## Activities in an Fe–Ni melt from ion-current ratios

A Knudsen cell holds an Fe–Ni melt at 1873 K, and a mass spectrometer records the ion currents $I_A$ and $I_B$ of the effusing vapour, with $A=\mathrm{Fe}$ and $B=\mathrm{Ni}$. The task is to find the activity coefficient $\gamma_A$ of iron from the ratio $I_B/I_A$ measured over a series of compositions.

**Conventions.** The mole fractions are $x_B=x$ and $x_A=1-x$. The activities $a_i=\gamma_i x_i$ refer to the pure liquids at the same temperature, so $\gamma_i=1$ in pure liquid $i$.

**Premises.**

- The vapour is ideal, monatomic and in equilibrium with the melt, so $p_i=\gamma_i x_i p_i^\circ$, where $p_i^\circ$ is the vapour pressure of pure liquid $i$.
- Each ion comes from the atom of its own element, and $I_i=G S_i p_i$. The common factor $G$ may change from one melt to the next, while $S_B/S_A$ stays fixed.
- Temperature is constant, and the influence of pressure on the melt is set to zero.

The ratio of the currents is then

$$
\frac{I_B}{I_A}=K\,\frac{\gamma_B x_B}{\gamma_A x_A},\qquad K=\frac{S_B\,p_B^\circ}{S_A\,p_A^\circ}.
$$

Define the reduced ratio

$$
Y=\ln\frac{I_B}{I_A}-\ln\frac{x_B}{x_A}=\ln K+\ln\gamma_B-\ln\gamma_A .
$$

At the pure ends, $Y$ denotes its limit, which is taken to be finite.

**Model data.** The readings are represented by $Y=k+bx+cx^2$, with assumed coefficients $b=$ 0.6 and $c=$ 0.5. The intercept $k$ needs no value. The numerical results below belong to this model melt.

### A wrong attempt

*The following derivation contains an error, and its result is wrong.*

The Gibbs–Duhem equation for the activity coefficients is

$$
x_A\,d\ln\gamma_A+x_B\,d\ln\gamma_B=0. \tag{W1}
$$

Since $K$ is constant, the definition of $Y$ gives

$$
d\ln\gamma_B=d\ln\gamma_A+dY. \tag{W2}
$$

Substitution of (W2) into (W1) gives

$$
x_A\,d\ln\gamma_A+x_B\,d\ln\gamma_A+x_A\,dY=0. \tag{W3}
$$

With $x_A+x_B=1$ this becomes $d\ln\gamma_A=-x_A\,dY$. Integration from pure iron, where $\ln\gamma_A=0$, yields

$$
\ln\gamma_A^{\text{wrong}}(x)=-\int_0^x(1-t)(b+2ct)\,dt
=-b\left(x-\frac{x^2}{2}\right)-c\left(x^2-\frac{2x^3}{3}\right).
$$

At $x=1/2$ the attempt reports $\gamma_{\mathrm{Fe}}=$ 0.735.

### The symptom

Two simple checks fail to expose the error. The lower limit of the integral forces $\gamma_A=1$ in pure iron whatever the weight, and $d\ln K=0$ removes the instrument constant whatever the weight.

The Gibbs–Duhem equation does expose it. Take the reported $\gamma_A$, obtain the change of $\gamma_B$ from (W2), and insert both into the left side of (W1):

$$
x_A\frac{d\ln\gamma_A^{\text{wrong}}}{dx}+x_B\left(\frac{d\ln\gamma_A^{\text{wrong}}}{dx}+\frac{dY}{dx}\right)
=(x_B-x_A)\frac{dY}{dx}=(2x-1)(b+2cx).
$$

This should vanish at every composition. In the limit of pure iron it equals $-b=$ −0.600.

The same defect appears as a finite initial slope, $d\ln\gamma_A^{\text{wrong}}/dx=-b$ at $x=0$. By (W1), the true slope is $-(x_B/x_A)\,d\ln\gamma_B/dx$, which tends to zero there when $d\ln\gamma_B/dx$ is finite. The attempt therefore violates Raoult's law for the solvent to first order in $x$.

### The faulty line

The faulty line is (W3). In (W1) the factor in front of $d\ln\gamma_B$ is $x_B$, and it multiplies both terms that replace $d\ln\gamma_B$. The last term must therefore be $x_B\,dY$.

### The mended derivation

First, (W1) itself follows from the Gibbs–Duhem equation for the activities, $x_A\,d\ln a_A+x_B\,d\ln a_B=0$, because

$$
x_A\,d\ln x_A+x_B\,d\ln x_B=dx_A+dx_B=0 .
$$

Correct substitution of (W2) into (W1) gives

$$
(x_A+x_B)\,d\ln\gamma_A+x_B\,dY=0
\quad\Longrightarrow\quad
d\ln\gamma_A=-x_B\,dY .
$$

Integration from pure $A$ gives the Belton–Fruehan relation:

$$
\boxed{\;\ln\gamma_A(x_A)=-\int_{x_A=1}^{x_A}x_B\,
d\!\left[\ln\frac{I_B}{I_A}-\ln\frac{x_B}{x_A}\right]\;}
$$

The constant $K$ contributes $d\ln K=0$, so neither the sensitivity ratio nor the vapour pressures of the pure liquids are needed. The common factor $G$ has already cancelled in the current ratio.

For the model melt,

$$
\ln\gamma_{\mathrm{Fe}}=-\int_0^x t(b+2ct)\,dt=-x^2\left(\frac b2+\frac{2cx}{3}\right).
$$

The initial slope is now zero, as Raoult's law requires.

The partner coefficient follows from (W2): $d\ln\gamma_B=dY-x_B\,dY=x_A\,dY$. Integration from pure nickel gives

$$
\ln\gamma_{\mathrm{Ni}}=-\int_x^1(1-t)(b+2ct)\,dt
=-(1-x)^2\left[\frac b2+\frac{c(1+2x)}{3}\right].
$$

The two results satisfy (W1), and their difference $\ln\gamma_{\mathrm{Ni}}-\ln\gamma_{\mathrm{Fe}}$ reproduces $bx+cx^2$ up to a constant.

The relation $x_A\,dY=d\ln\gamma_B$ also shows what the wrong integral computes:

$$
\ln\gamma_A^{\text{wrong}}(x)=\ln\gamma_B(0)-\ln\gamma_B(x).
$$

It is the change in the nickel coefficient, with reversed sign, reported under the name of iron.

### The size of the error

Let $D=\ln\gamma_{\mathrm{Fe}}^{\text{wrong}}-\ln\gamma_{\mathrm{Fe}}$. Subtraction of the two closed forms gives

$$
D=-bx(1-x)-cx^2\left(1-\frac{4x}{3}\right),\qquad
\frac{dD}{dx}=-(1-2x)(b+2cx).
$$

Since $b$ and $c$ are positive, $D$ falls from zero until $x=1/2$ and then rises to $c/3$ at pure nickel. Its minimum is

$$
D\!\left(\tfrac12\right)=-\left(\frac b4+\frac c{12}\right)=\text{−0.192} .
$$

The end value $c/3=$ 0.167 is smaller in magnitude, so the logarithmic error is largest at $x=1/2$.

Does the slip make the iron coefficient too low at every composition? The plot shows the correct and the wrong $\ln\gamma_{\mathrm{Fe}}$ against $x$ for $b=$ 0.6 and $c=$ 0.5, so that the vertical gap between the curves is $D$. The wrong curve leaves pure iron with a finite slope and runs below the correct one, farthest at $x=1/2$, but it crosses it at $x=$ 0.88 and is too high from there to pure nickel.

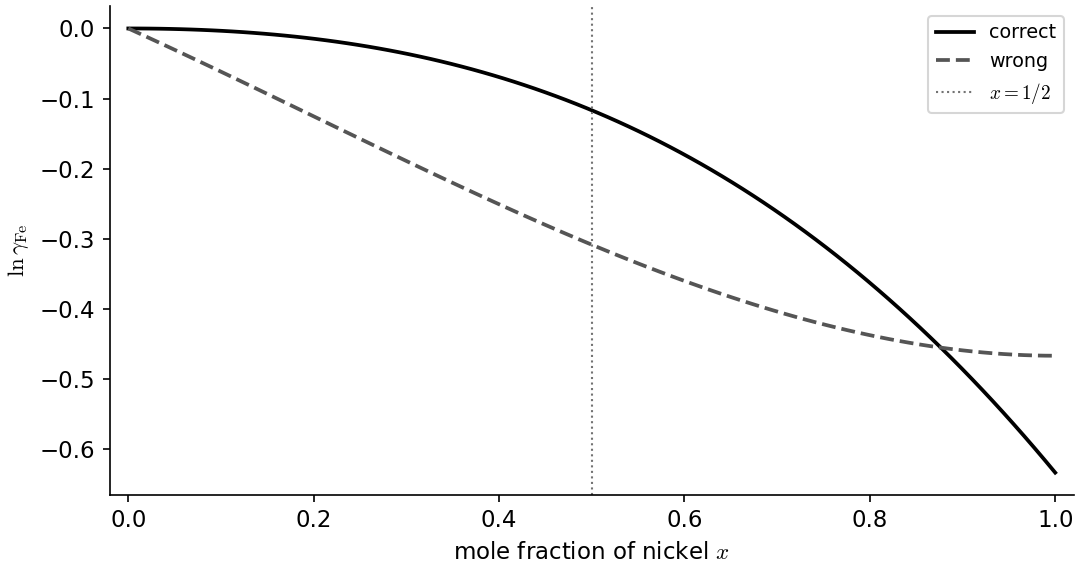

| $x_{\mathrm{Ni}}$ | $\gamma_{\mathrm{Fe}}$, correct | $\gamma_{\mathrm{Fe}}$, wrong | wrong/correct |
|---:|---:|---:|---:|
| 0.2 | 0.985 | 0.882 | 0.895 |
| 0.5 | 0.890 | 0.735 | 0.826 |
| 0.8 | 0.696 | 0.646 | 0.928 |

At $x=1/2$ the slip makes the activity of iron too low by 17.4 %. Because $\mu_{\mathrm{Fe}}=\mu_{\mathrm{Fe}}^\circ+RT\ln a_{\mathrm{Fe}}$, the chemical potential at 1873 K comes out too low by 2.98 kJ/mol.

The error carries over to evaporation. With evaporation coefficient $\alpha$ and atomic mass $m_{\mathrm{Fe}}$, the Hertz–Knudsen flux into vacuum is

$$
\Phi_{\mathrm{Fe}}=\frac{\alpha\,\gamma_{\mathrm{Fe}}x_{\mathrm{Fe}}p_{\mathrm{Fe}}^\circ}{\sqrt{2\pi m_{\mathrm{Fe}}k_{\mathrm B}T}} .
$$

At fixed $\alpha$, $x_{\mathrm{Fe}}$ and $T$ it is proportional to $\gamma_{\mathrm{Fe}}$. The predicted iron flux from the model melt is therefore too low by the same 17.4 %.